Incompatibility of complete similarity in CVD scale-up

RESULT

Let all reactor and wafer lengths grow by a factor S > 1, with temperatures and feed mole fractions fixed at corresponding points. Let the surface reaction be linear in precursor concentration. Keeping the Reynolds number Re, the Knudsen number Kn and the surface Damköhler number Da_s then requires

p₂ = p₁/S and u₂ = u₁,

where p is pressure and u is gas velocity. Under this rule Gr/Re² and the Damköhler number Da_g of a unimolecular gas-phase reaction both grow by the factor S. The growth rate G falls as 1/S in the reduced problem, which omits buoyancy and the gas-phase reaction. No choice of p₂ and u₂ keeps all five groups.

PREMISES AND CONVENTIONS

The flow is steady and laminar. The gas is ideal, with a uniform thermodynamic pressure p in its equation of state. The precursor is so dilute that the carrier fixes the gas properties and the precursor's consumption does not alter the total flow. Viscous heating, reaction heat and thermal diffusion are left out. At fixed temperature the viscosity μ, thermal conductivity κ and specific heat c_p do not depend on p, while the diffusivity D and the mean free path λ vary as 1/p. The surface rate constant k_s and the gas-phase rate constant k_g depend on temperature alone.

With L the gap above the wafer, ρ the gas density, g the gravitational acceleration, ΔT the temperature difference across the gap and T_r the mean of the two wall temperatures, the groups are

Re = ρuL/μ
Kn = λ/L
Da_s = k_s L/D
Gr = g(ΔT/T_r)L³ρ²/μ²
Da_g = k_g L/u.

Here ρ, μ, λ, u and k_g are taken at T_r, and k_s and D at the wafer temperature T_w. Index 1 marks the original reactor and index 2 the enlarged one.

PROBLEM

A silicon epitaxy reactor for 200 mm wafers is enlarged geometrically for 300 mm wafers. The original reactor has

gap L₁ = 40 mm
pressure p₁ = 9 kPa
velocity u₁ = 0.5 m/s
wafer temperature T_w = 1100 K
opposite wall temperature T_c = 700 K
carrier molecular mass m = 2.016 amu (hydrogen)
gravitational acceleration g = 9.81 m/s².

The model gas and film have these assumed parameters:

viscosity μ = 2 × 10⁻⁵ Pa s at T_r
precursor diffusivity D₁ = 70 cm²/s at T_w and p₁
surface rate constant k_s = 2 cm/s at T_w
gas-phase rate constant k_g = 0.5 s⁻¹ at T_r
atom density of the deposited solid N = 5 × 10²² cm⁻³.

Each precursor molecule that reacts at the wafer deposits one silicon atom. For the growth rate, precursor diffuses through an isothermal film at T_w, of assumed thickness δ = 0.25 L. At the outer edge of this film, above the wafer centre, the precursor mole fraction is x_e = 0.005 in the original reactor.

(a) Find the pressure and velocity that keep Re, Kn and Da_s.
(b) Find the growth rates in the reduced problem and the times for a layer of 1000 nm.
(c) Find Gr/Re² and Da_g in both reactors.
(d) Show that another choice of pressure and velocity cannot keep all five groups.

SOLUTION

Answers

(a) p₂ = 6 kPa and u₂ = 0.500 m/s.
(b) G falls from 1.15 nm/s to 0.768 nm/s, and the deposition time rises from 868 s to 1300 s.
(c) Gr/Re² rises from 0.698 to 1.05, and Da_g from 0.0400 to 0.0600.
(d) The conditions on u contradict one another for every S > 1.

Step 1. Scaling of the governing equations

Let n be the number density of the gas, x the precursor mole fraction, τ the viscous stress, P the pressure deviation after removal of the hydrostatic part, and ρ_r the density at T_r. Momentum, heat and precursor obey

ρ(u·∇)u = −∇P + ∇·τ + (ρ − ρ_r)g
ρc_p u·∇T = ∇·(κ∇T)
∇·(nxu) = ∇·(nD∇x) − k_g nx.

At the wafer, with y pointing into the gas, diffusion supplies the reaction:

nD ∂x/∂y = k_s nx.

Write p₂/p₁ = S^a and u₂/u₁ = S^b. Since S > 1, every pair of positive ratios has this form. At fixed temperature ρ and n scale as S^a, the product nD is unchanged, and each spatial derivative brings S⁻¹. The terms therefore scale as follows:

inertia: S^(a+2b−1)
viscous force: S^(b−2)
buoyancy: S^a
convection of heat or precursor: S^(a+b−1)
conduction or diffusion: S⁻²
gas-phase loss: S^a
diffusive flux at the wafer: S⁻¹
surface reaction: S^a.

The ratio of inertia to viscous force gives Re, that of buoyancy to inertia gives Gr/Re², that of gas-phase loss to convection gives Da_g, and that of surface reaction to diffusive flux gives Da_s. With λ ∝ 1/p for Kn, the factors from reactor 1 to reactor 2 are

Re: S^(1+a+b)
Kn: S^(−1−a)
Da_s: S^(1+a)
Gr/Re²: S^(1−2b)
Da_g: S^(1−b).

The ratio of convection to conduction or diffusion has the same factor as Re, so keeping Re also keeps the balance in the heat and precursor equations.

Step 2. Pressure and velocity

Constant Kn requires a = −1. This value also keeps Da_s. Constant Re then requires b = 0. The length factor is

S = 300 mm / 200 mm = 1.50.

Hence

L₂ = SL₁ = 60 mm
p₂ = p₁/S = 9 kPa / 1.50 = 6 kPa
u₂ = u₁ = 0.500 m/s
D₂ = D₁p₁/p₂ = 105 cm²/s.

Step 3. Values of the three preserved groups

The mean wall temperature is T_r = (T_w + T_c)/2 = 900 K. With k_B the Boltzmann constant, the ideal-gas density is

ρ₁ = mp₁/(k_B T_r) = 0.00242 kg/m³,

and therefore

Re₁ = (0.00242 kg/m³)(0.5 m/s)(0.0400 m)/(2 × 10⁻⁵ Pa s) = 2.42.

The mean free path is defined here by μ = ½ρc̄λ, with the Maxwell mean speed c̄ = √(8k_B T_r/(πm)). Inserting ρ = mp/(k_B T_r) gives

λ = (μ/p)√(πk_B T_r/(2m)).

Thus λ₁ = 5.37 µm and Kn₁ = λ₁/L₁ = 1.34 × 10⁻⁴. The surface group is

Da_s,1 = (0.0200 m/s)(0.0400 m)/(0.00700 m²/s) = 0.114.

In the enlarged reactor ρ₂ = 0.00162 kg/m³ and λ₂ = 8.05 µm. The same formulas return Re₂ = 2.42, Kn₂ = 1.34 × 10⁻⁴ and Da_s,2 = 0.114.

Step 4. Growth rate in the reduced problem

Without buoyancy and gas-phase loss, the terms in each remaining balance scale alike for a = −1 and b = 0. The velocity, temperature and mole-fraction fields of reactor 1, stretched by S, therefore solve the equations of reactor 2. Hence x_e and δ/L carry over to the enlarged reactor.

Across the film the diffusive flux equals the surface consumption:

nD(x_e − x_w)/δ = k_s nx_w,

where x_w is the mole fraction at the wafer. Solving for x_w gives

x_w = x_e/(1 + k_s δ/D) = x_e/(1 + 0.25 Da_s) = 0.00486.

This value holds in both reactors because Da_s is preserved. The number density at the wafer is p/(k_B T_w), and division of the atom flux by N gives the growth rate:

G = k_s x_w p/(k_B T_w N).

For the original reactor

p₁/(k_B T_w) = 5.93 × 10²³ m⁻³
G₁ = (0.0200 m/s)(0.00486)(5.93 × 10²³ m⁻³)/(5.00 × 10²⁸ m⁻³) = 1.15 × 10⁻⁹ m/s = 1.15 nm/s.

With k_s, x_w, T_w and N unchanged, G is proportional to p:

G₂ = G₁/S = 0.768 nm/s.

A layer of thickness h takes the time t = h/G. For h = 1000 nm this gives t₁ = 868 s and t₂ = 1300 s.

The precursor feed scales as puL², hence as S. The deposition over the whole wafer scales as GL², hence also as S. The deposited fraction of the feed is therefore unchanged in the reduced problem.

Step 5. The two groups that change

Division of Gr by Re² removes density and viscosity:

Gr/Re² = g(ΔT/T_r)L/u².

With ΔT = T_w − T_c = 400 K,

Gr₁/Re₁² = (9.81 m/s²)(400 K/900 K)(0.0400 m)/(0.5 m/s)² = 0.698
Gr₂/Re₂² = S Gr₁/Re₁² = 1.05.

The ratio passes from below 1 to above 1. In the enlarged reactor the buoyancy scale g ΔT/T_r thus exceeds the inertial scale u²/L.

For the gas-phase reaction

Da_g,1 = (0.5 s⁻¹)(0.0400 m)/(0.5 m/s) = 0.0400
Da_g,2 = S Da_g,1 = 0.0600.

A gas parcel that travels the distance L at speed u and temperature T_r spends the time L/u in transit. First-order loss consumes the fraction 1 − exp(−Da_g) of its precursor. This fraction rises from 3.92 % to 5.82 %.

In the full problem the changed groups enter the equations for x_w. The growth-rate ratio is then

G₂/G₁ = (1/S)(x_w,2/x_w,1),

and it equals 1/S if x_w is the same in both reactors.

Step 6. No other choice removes the conflict

The factors in Step 1 impose these conditions:

Re and Kn together: b = 0
Gr/Re²: b = 1/2
Da_g: b = 1.

They exclude one another. Even Gr/Re² and Da_g alone cannot both be kept, whatever the pressure.

Three rules that all keep Re show the exchange. The last four columns give the ratio of each group in reactor 2 to its value in reactor 1.

Also kept | p₂ (kPa) | u₂ (m/s) | Kn | Da_s | Gr/Re² | Da_g
Kn, Da_s | 6 | 0.500 | 1 | 1 | 1.50 | 1.50
Gr/Re² | 4.90 | 0.612 | 1.22 | 0.816 | 1 | 1.22
Da_g | 4 | 0.750 | 1.50 | 0.667 | 0.667 | 1

The second rule has a = −3/2 and b = 1/2. The third has a = −2 and b = 1. Each restores one of the two lost groups and gives up Kn, Da_s and the other lost group. Complete similarity at fixed temperatures therefore requires S = 1.

The curves for Kn and Da_s cross the level 1 together at u₂ = 0.500 m/s, whereas Gr/Re² reaches it only at 0.612 m/s and Da_g at 0.750 m/s. Plotted is the ratio of each group in reactor 2 to its value in reactor 1 against u₂, for S = 1.50 and u₁ = 0.5 m/s, with p₂ = p₁u₁/(Su₂) chosen at every velocity so that Re is kept.

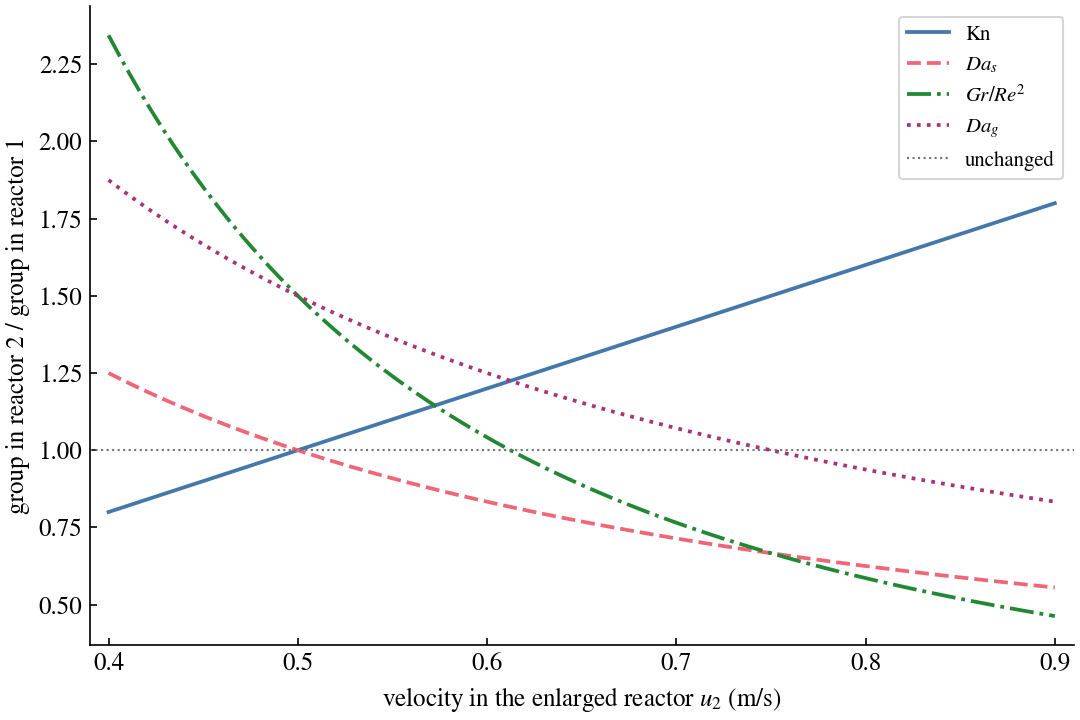

